\section*{Silicon recess during gate overetch: the assumption that no oxide is lost}

A plasma that oxidises silicon through an existing oxide leaves a recess once the oxide is stripped. If the oxidation rate falls exponentially with oxide thickness and the plasma removes no oxide, the recess grows logarithmically with overetch time. We drop the second condition, derive the first correction, and evaluate it for a model silicon-on-insulator (SOI) film under a high-bias gate overetch.

\subsection*{The logarithmic law}

Consider a planar SOI film of thickness $h$ beside a gate. When the overetch starts at $t=0$, the film is covered by an oxide of thickness $x_0$. The premises are:

\begin{enumerate}
\item Under an oxide of thickness $x$, new oxide forms at the top of the silicon at the rate $R\,e^{-x/b}$, measured as oxide thickness per unit time. The prefactor $R$ and the attenuation length $b$ are positive constants at the chosen bias.
\item Each unit thickness of new oxide consumes a thickness $\gamma$ of silicon. By conservation of silicon atoms, $\gamma$ is their number density in the oxide divided by that in the film. It is taken as constant.
\item The strip removes all the oxide above the film and no silicon. The recess $d$ is measured downward from the initial silicon surface, which survives under the gate. The film is not used up, so $d<h$.
\item The plasma removes no oxide.
\end{enumerate}

The first three premises make the recess proportional to the total oxide formed:
\begin{equation}\label{eq:consumed}
d(t)=\gamma\int_0^t R\,e^{-x(t')/b}\,dt' .
\end{equation}
With the fourth, the thickness obeys $dx/dt=R\,e^{-x/b}$, so $e^{x/b}$ rises at the constant rate $R/b$. Marking this loss-free solution with the subscript $L$,
\begin{equation}\label{eq:xL}
x_L=b\ln\left(e^{x_0/b}+\frac{Rt}{b}\right).
\end{equation}
The integral in Eq.~\eqref{eq:consumed} then equals $x_L-x_0$. Define the initial oxidation rate $R_0=R\,e^{-x_0/b}$ and the scaled time $A=R_0t/b$. The recess is
\begin{equation}\label{eq:dL}
d_L=\gamma\,(x_L-x_0)=\gamma b\ln(1+A).
\end{equation}

\subsection*{Where the assumption enters}

The fourth premise was used twice. It equated the rate of thickening with the rate of oxidation, and it equated the total oxide formed with the net gain in thickness. Both steps change when oxide is lost.

Replace it by a constant removal rate $k$ at the top of the oxide, with $0<k<R$ and no redeposition. The thickness balance becomes
\begin{equation}\label{eq:balance}
\frac{dx}{dt}=R\,e^{-x/b}-k .
\end{equation}
Equation~\eqref{eq:consumed} still holds, because it does not rest on the fourth premise. Inserting Eq.~\eqref{eq:balance} into it gives
\begin{equation}\label{eq:book}
d=\gamma\,(x-x_0+kt).
\end{equation}
The oxide formed is the net gain $x-x_0$ plus the thickness $kt$ that has been removed.

\subsection*{Solution with oxide loss}

The substitution $w=e^{(x-x_0)/b}$ makes Eq.~\eqref{eq:balance} linear: $dw/dt=(R_0-kw)/b$, with $w(0)=1$. Its solution is
\begin{equation}\label{eq:w}
w=\frac{R_0}{k}+\left(1-\frac{R_0}{k}\right)e^{-\sigma},
\qquad \sigma=\frac{kt}{b}.
\end{equation}
The parameter $\sigma$ is the removed thickness in units of the attenuation length. As $\sigma$ grows, the oxide thickness moves monotonically from $x_0$ toward
\begin{equation}
x_\infty=b\ln\frac{R}{k}.
\end{equation}
This is positive for $k<R$, so the silicon stays covered and Eq.~\eqref{eq:balance} applies throughout. At $x_\infty$ oxidation balances removal, and the recess advances at the constant rate $\gamma k$ as long as silicon remains.

Equation~\eqref{eq:book} can be written $d=\gamma b\ln(w\,e^{\sigma})$. With Eq.~\eqref{eq:w} and $R_0/k=A/\sigma$,
\begin{equation}\label{eq:full}
d=\gamma b\ln\left(1+A\,\frac{e^{\sigma}-1}{\sigma}\right).
\end{equation}
For $k\to0$ at fixed time, $(e^\sigma-1)/\sigma\to1$ and Eq.~\eqref{eq:dL} is recovered.

\subsection*{The first correction}

Subtract Eq.~\eqref{eq:dL} from Eq.~\eqref{eq:full} and define $f=A/(1+A)$, which lies between 0 and 1:
\begin{equation}\label{eq:phi}
d-d_L=\gamma b\,\Phi(\sigma),\qquad
\Phi(\sigma)=\ln\left(1-f+f\,\frac{e^{\sigma}-1}{\sigma}\right).
\end{equation}
Expanding in $k$ at fixed $t$ means expanding in $\sigma$ at fixed $f$. The argument of the logarithm is $1+f\sigma/2+f\sigma^2/6+O(\sigma^3)$, so
\begin{equation}
\Phi=\frac{f}{2}\,\sigma+\frac{f(4-3f)}{24}\,\sigma^2+O(\sigma^3).
\end{equation}
The first correction to the recess is therefore
\begin{equation}\label{eq:d1}
d_1=\frac{\gamma kt}{2}\,\frac{A}{1+A}.
\end{equation}
By Eq.~\eqref{eq:book}, the oxide thickness to the same order is
\begin{equation}\label{eq:x1}
x=x_L-kt\left(1-\frac{f}{2}\right)+O(k^2).
\end{equation}

The two corrections have opposite signs. Removal thins the oxide, the thinner oxide lets oxidation run faster, and the additional oxidation deepens the recess. To first order, a fraction $f/2$ of the removed thickness is regrown at the expense of silicon. For $A\gg1$ this fraction approaches one half, and $d_1$ approaches $\gamma kt/2$.

Since $\ln(1+A)=\int_0^A dy/(1+y)\ge A/(1+A)$, the relative size of the first correction satisfies
\begin{equation}\label{eq:rel}
\frac{d_1}{d_L}=\frac{\sigma}{2}\,\frac{f}{\ln(1+A)}\le\frac{\sigma}{2}.
\end{equation}
The first correction is thus small when the removed thickness $kt$ is small compared with $b$.

\subsection*{A bound on the remainder}

Write the argument of the logarithm in Eq.~\eqref{eq:phi} as
\begin{equation}
e^{\Phi}=1-f+f\int_0^1 e^{\sigma v}\,dv .
\end{equation}
This is the total weight of a distribution on $0\le v\le1$, with a point weight $1-f$ at $v=0$ and a density $f e^{\sigma v}$. Let angle brackets denote averages over the normalised distribution. Differentiating twice with respect to $\sigma$ gives $\Phi''=\langle v^2\rangle-\langle v\rangle^2$, a variance, which cannot be negative. Because $v^2\le v$ on this interval, $\Phi''\le\langle v\rangle(1-\langle v\rangle)\le1/4$. Taylor's theorem, with $\Phi(0)=0$ and $\Phi'(0)=f/2$, then gives
\begin{equation}\label{eq:bound}
0\le d-d_L-d_1\le\frac{\gamma b\,\sigma^2}{8}.
\end{equation}
Within the model, $d_L+d_1$ is a lower bound on the recess for every $\sigma>0$, and adding $\gamma b\sigma^2/8$ gives an upper bound.

\subsection*{Size of the correction in a model SOI overetch}

Take an assumed film thickness $h=6$~nm, an assumed initial oxide $x_0=1.2$~nm and an assumed consumption ratio $\gamma=0.44$. Represent the high-bias plasma by the assumed values $R=1$~nm/s, $b=1.5$~nm and $k=0.03$~nm/s. All the results below belong to this model. The initial oxidation rate is $R_0=0.449$~nm/s, and the limiting oxide thickness is $x_\infty=5.26$~nm.

For an overetch of 30~s, $A=8.99$, $f=0.900$ and $\sigma=0.600$. The logarithmic law gives $d_L=1.52$~nm. The first correction is $d_1=0.178$~nm, or 12\,\% of $d_L$, although $k$ is just 3.0\,\% of $R$.

The full solution, Eq.~\eqref{eq:full}, gives $d=1.71$~nm and leaves 4.29~nm of silicon. The remainder beyond first order is 0.012~nm, inside the bound of 0.030~nm from Eq.~\eqref{eq:bound}. The table shows the relative correction growing as the overetch is lengthened.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $\sigma$ & $d_L$ (nm) & $d_1$ (nm) & $d_1/d_L$ (\%) & $d$ (nm)\\
\hline
10 & 0.2 & 0.914 & 0.049 & 5.4 & 0.965\\
30 & 0.6 & 1.519 & 0.178 & 11.7 & 1.709\\
60 & 1.2 & 1.942 & 0.375 & 19.3 & 2.361\\
120 & 2.4 & 2.382 & 0.771 & 32.3 & 3.312\\
\hline
\end{tabular}
\end{center}

\subsection*{Consequences for process control}

\paragraph{Recess inferred from oxide thickness.}
After 30~s the model oxide is 4.18~nm thick, against 4.65~nm without loss. Converting the actual thickness with $\gamma(x-x_0)$ gives a recess of 1.31~nm, which is 23\,\% below $d$. By Eq.~\eqref{eq:book} the shortfall is $\gamma kt=0.396$~nm. It exceeds $2d_1$, because $f<1$.

\paragraph{Allowed overetch time.}
Suppose the recess must stay below $d_{\max}$. Inverting Eq.~\eqref{eq:dL} gives the loss-free time limit $t_L$, and inverting Eq.~\eqref{eq:full} gives the limit $t_{\max}$ with loss:
\begin{equation}
t_L=\frac{b}{R_0}\left(e^{d_{\max}/(\gamma b)}-1\right),\qquad
t_{\max}=\frac{b}{k}\ln\left(1+\frac{kt_L}{b}\right).
\end{equation}
Since $\ln(1+y)<y$ for $y>0$, oxide loss shortens the allowed time. For $d_{\max}=2$~nm the model gives $t_L=65.8$~s and $t_{\max}=42.0$~s. At $t_{\max}$ the logarithmic law falls short of the recess by 14\,\%, while the allowed time is cut by the larger fraction of 36\,\%.

Inverting the recess for the allowed time amounts to finding where each curve of recess against overetch time crosses $d_{\max}$, as plotted for the model film with $R=1$~nm/s, $b=1.5$~nm and $k=0.03$~nm/s. The logarithmic law flattens while the full solution tends to the constant slope $\gamma k$, so a modest gap in recess becomes the wide gap between $t_{\max}$ and $t_L$. The first-order result $d_L+d_1$ stays below the full solution but recovers most of the difference over the times shown.

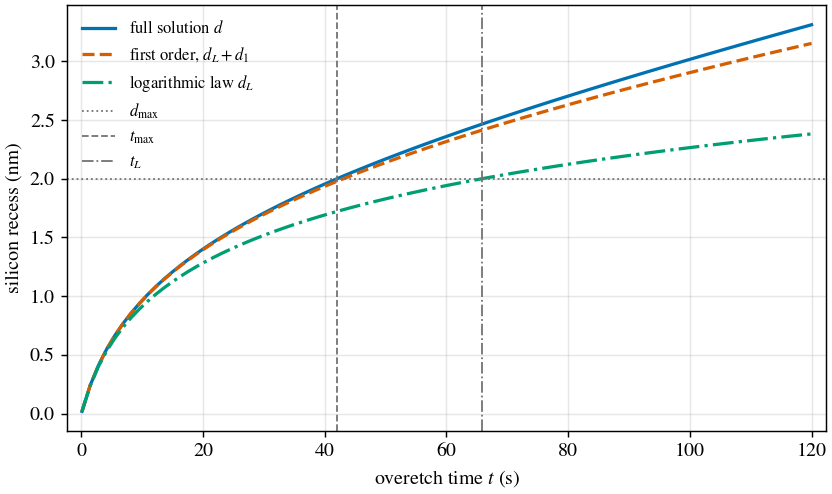

